# Acceptance of all-electron Gaussian moves: limits and scaling

## Premises and dimensions

I sample $P=\Psi^2$, with $\Psi$ real and normalised, by the Metropolis rule. An all-electron move proposes $\mathbf R'=\mathbf R+d\,\boldsymbol\xi$, where $\boldsymbol\xi$ has $3N$ independent standard normal components. It is accepted with probability $\min(1,r)$, where $r=P(\mathbf R')/P(\mathbf R)$. Averaging over $\boldsymbol\xi$ and over $\mathbf R$ drawn from $P$ defines the acceptance $A=\langle\min(1,r)\rangle$.

My model is an array of $N$ hydrogen atoms with fixed nuclei, with the limit of infinite spacing taken before every other limit. Each electron stays with its own nucleus, and $\Psi$ is a product of orbitals $\phi=e^{-\rho/a_0}/\sqrt{\pi a_0^3}$, where $\rho$ is the distance from that nucleus and $a_0$ the Bohr radius. The total kinetic energy is

$$\langle T\rangle=\frac{\hbar^2}{2m_e}\int|\nabla\Psi|^2\,d\mathbf R=\frac{N\hbar^2}{2m_ea_0^2},$$

or 13.6 eV per atom.

Dimensional analysis makes $A$ a function of $N$ and $\delta=d/a_0$. From the step and the kinetic energy I form the dimensionless combination

$$s^2=\frac{8m_ed^2\langle T\rangle}{\hbar^2}=4N\delta^2 .$$

From here on I use atomic units, in which $d$ and $\delta$ are the same number.

## Large N at fixed s

I expand in the step:

$$\ln r=d\,\boldsymbol\xi\cdot\nabla\ln P+\tfrac12d^2(\boldsymbol\xi\cdot\nabla)^2\ln P+\dots$$

The first term has zero mean and variance $d^2\langle|\nabla\ln P|^2\rangle=8d^2\langle T\rangle=s^2$. Integration by parts gives $\langle\nabla^2\ln P\rangle=-\langle|\nabla\ln P|^2\rangle$, so the second term has mean $-s^2/2$. Its variance, of order $Nd^4$, vanishes as $1/N$.

For the product wave function, $\ln r$ is a sum of $N$ independent, identically distributed terms. The central limit theorem makes it normal, with mean $-s^2/2$ and variance $s^2$; equation (5) below confirms that the higher terms drop out despite the cusp. The regions $\ln r>0$ and $\ln r<0$ contribute equally to the acceptance, and their sum is

$$A=\operatorname{erfc}\left(s/\sqrt8\right)=\operatorname{erfc}\left(d\sqrt{\langle T\rangle}\right).\tag{1}$$

Its two regimes are

$$A\simeq1-\frac{s}{\sqrt{2\pi}}\left(1-\frac{s^2}{24}\right)\quad(s\ll1),$$

$$A\simeq\sqrt{\frac8\pi}\,\frac{e^{-s^2/8}}{s}\left(1-\frac4{s^2}\right)\quad(s\gg1).$$

I place the crossover at $A=1/2$, where $s$ = 1.35. The corresponding step scales as $\delta\sim N^{-1/2}$.

## The optimal step

My measure of progress is the mean squared displacement per coordinate and attempt,

$$J=d^2\left\langle\frac{|\boldsymbol\xi|^2}{3N}\min(1,r)\right\rangle .$$

For large $N$ the law of large numbers gives $|\boldsymbol\xi|^2/3N\to1$, so $J\to d^2A=s^2A/(8\langle T\rangle)$. This grows as $s^2$ for small steps and is cut off by rejection for large ones. With $A'=dA/ds$, the maximum obeys $A=-sA'/2$, that is

$$2\operatorname{erfc}\left(s/\sqrt8\right)=\frac{s\,e^{-s^2/8}}{\sqrt{2\pi}}.\tag{2}$$

The ratio $A/|A'|=\int_0^\infty e^{-sv/4-v^2/8}dv$ falls with $s$, so it meets $s/2$ once. The root is $s_*$ = 2.38, with acceptance $A_*$ = 0.234. Neither number depends on $\langle T\rangle$, which sets the step through $d_*^2=s_*^2/(8\langle T\rangle)$.

For the hydrogen array, $\delta_*\sqrt N$ = 1.19 and $NJ_*$ = 0.331 $a_0^2$. Both $d_*^2$ and $J_*$ therefore scale as $1/N$.

## A formula for every N

Let $y$ be one electron's contribution to $\ln r$, and put $M=\langle e^{ty}\rangle$ for $0<\operatorname{Re}t<1$. With $p=\phi^2$, this is the overlap of $p^{1-t}$ with a displaced $p^t$, averaged over the Gaussian displacement. The Fourier transform of $e^{-\kappa\rho}$ is $8\pi\kappa/(k^2+\kappa^2)^2$. Parseval's theorem with $\kappa=2t$ and $\kappa=2(1-t)$ gives, in terms of $q=t(1-t)$,

$$M(q,\delta)=\frac{128q}{\pi}\int_0^\infty\frac{k^2\,e^{-k^2\delta^2/2}}{\left[(k^2-4q)^2+4k^2\right]^2}\,dk.\tag{3}$$

Independence gives $\langle r^t\rangle=M^N$. Averaging the Fourier identity

$$\min(1,r)=\frac1{2\pi}\int_{-\infty}^{\infty}\frac{r^{1/2+i\omega}}{\omega^2+1/4}\,d\omega$$

then yields

$$A=\frac1\pi\int_0^\infty\frac{M(q,\delta)^N}{q}\,d\omega,\qquad q=\omega^2+\tfrac14.\tag{4}$$

## Small steps: the finite-N correction

The weight multiplying the Gaussian in (3) has zeroth, second and fourth moments $1$, $4q$ and $16q(q+1)$. These give $M\simeq1-2q\delta^2+2q(q+1)\delta^4$. The cusp gives the weight a tail $128q/(\pi k^6)$, so the sixth moment diverges and the next term is odd in $\delta$. Setting $x=k\delta$ and integrating by parts three times, I find it to be

$$\frac{128q\,\delta^5}{\pi}\int_0^\infty\frac{e^{-x^2/2}-1+x^2/2-x^4/8}{x^6}\,dx=-\frac{64}{15}\sqrt{\frac2\pi}\,q\,\delta^5 .$$

In the logarithm the $q^2\delta^4$ terms cancel, leaving

$$N\ln M=-\tfrac12q\sigma^2+O(N\delta^6),\qquad\sigma^2=4N\delta^2\left(1-\delta^2+\frac{32}{15}\sqrt{\frac2\pi}\,\delta^3\right).\tag{5}$$

A normal $\ln r$ with mean $-\sigma^2/2$ and variance $\sigma^2$ has $\ln\langle r^t\rangle=-q\sigma^2/2$. The leading corrections thus change the variance and preserve the normal form. At fixed $s$,

$$A=\operatorname{erfc}\left(\sigma/\sqrt8\right)+O(N^{-2}).\tag{6}$$

At the step $\delta_*$, I use $\sigma\simeq s_*(1-\delta_*^2/2)$ and the condition (2) for the maximum to obtain $A\simeq A_*(1+\delta_*^2)$. The leading excess over $A_*$ is 0.331$/N$.

## Large steps and further crossovers

For $\delta\gg1$ the Gaussian in (3) confines $k$ to order $1/\delta$. Expanding the denominator gives

$$M\simeq\frac{1}{\sqrt{8\pi}\,q^3\delta^3}\left[1-\frac{3(1-2q)}{2q^2\delta^2}\right].$$

**Fixed $\delta$, large $N$.** The modulus of $M$ in (4) is largest at $\omega=0$. Laplace's method then gives $-N^{-1}\ln A\to\Gamma=-\ln M(1/4,\delta)$, with

$$\Gamma\simeq\tfrac12\delta^2(1-\delta^2)\quad(\delta\ll1),$$

$$\Gamma\simeq3\ln\delta-\ln\left(16\sqrt{2/\pi}\right)+\frac{12}{\delta^2}\quad(\delta\gg1).$$

Equation (1) corresponds to $\Gamma=\delta^2/2$. The quartic term multiplies it by $e^{N\delta^4/2}$, a factor that departs from unity at $\delta\sim N^{-1/4}$. At $\delta\sim1$ the growth of $\Gamma$ turns from quadratic to logarithmic.

**Fixed $N$, large $\delta$.** I put $n=3N$ and use $\pi^{-1}\int_0^\infty q^{-n-1}d\omega=\binom{2n}{n}$ in (4):

$$A\simeq\binom{2n}{n}\frac{1}{(8\pi)^{N/2}\,\delta^{n}}\left[1-\frac{2n(2n+1)}{(n+2)\,\delta^2}\right].\tag{7}$$

For large $N$ the relative correction approaches $12N/\delta^2$, so this power law sets in beyond $\delta\sim\sqrt{12N}$.

## One-electron moves

When a single electron moves, the other orbitals cancel from $r$. The problem is that of $N=1$, whatever the size of the array.

For a displacement of length $u$, the acceptance is the integral of the smaller of two displaced copies of $p$. It equals twice the probability beyond the bisecting plane. The marginal of $p$ along an axis $z$ is $\tfrac12(1+2|z|)e^{-2|z|}$, and twice its integral over $z>u/2$ is $(1+u/2)e^{-u}$. Averaging over $u=\delta x$ gives

$$A_1=\sqrt{\frac2\pi}\int_0^\infty x^2e^{-x^2/2}\left(1+\frac{\delta x}{2}\right)e^{-\delta x}\,dx=\left(1-\frac{\delta^2}{2}-\frac{\delta^4}{2}\right)e^{\delta^2/2}\operatorname{erfc}\frac{\delta}{\sqrt2}+\frac{\delta^3}{\sqrt{2\pi}}.$$

For small steps, $A_1\simeq1-\sqrt{2/\pi}\,(\delta-2\delta^3/3)$, whose linear term agrees with (1). For large steps, (7) gives $A_1\simeq5\sqrt{2/\pi}\,\delta^{-3}\left[1-42/(5\delta^2)\right]$.

The squared displacement $J_1$ per coordinate of the moved electron is the same integral with an extra factor $\delta^2x^2/3$. Maximising it numerically, I find $\delta_1$ = 1.56, a step of 0.823 Å, with $A_1$ = 0.241 and $J_1$ = 0.319 $a_0^2$. All are independent of $N$.

How do the two kinds of move compare as the step is varied? The plot shows, against $s$, the large-$N$ form $NJ=s^2A/4$ for all-electron moves and the exact $J_1$ for one-electron moves, for which $N=1$ and $s=2\delta$. The maxima are nearly equal, 0.331 $a_0^2$ and 0.319 $a_0^2$, so the optimal $J$ is about $N$ times smaller than the optimal $J_1$, and the all-electron curve also falls much faster when the step is too long.

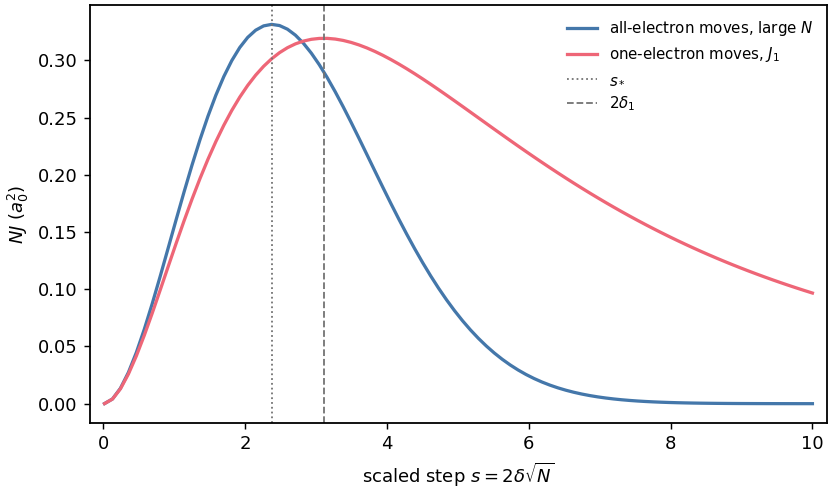

## Numbers for the array

The table gives the acceptance at the step $d_*$, to be compared with the limit $A_*$ = 0.2338. Its last column uses the large-$N$ value of $J_*$.

| $N$ | $d_*$ (Å) | $A$ from (6) | $A$ from (4), by quadrature | $J_1/J_*$ |
|---|---|---|---|---|
| 10 | 0.199 | 0.2461 | 0.2536 | 9.63 |
| 100 | 0.0630 | 0.2365 | 0.2366 | 96.3 |
| 1000 | 0.0199 | 0.2341 | 0.2341 | 963 |

The tabulated acceptances approach $A_*$ from above. For $N$ = 1000, the four crossover scales $\delta=N^{-1/2}$, $N^{-1/4}$, $1$ and $\sqrt{12N}$ correspond to steps of 0.0167, 0.0941, 0.529 and 58.0 Å.

If I use the one-electron step $\delta_1$ in an all-electron move, each added atom multiplies the acceptance at large $N$ by $e^{-\Gamma}$ = 0.496.

A sweep that attempts to move each electron once needs $N$ new orbital values, as does one all-electron attempt. At equal numbers of orbital evaluations, and with each step at its optimum, the sweep therefore yields a mean squared displacement larger by a factor that approaches 0.963 $N$ for large arrays.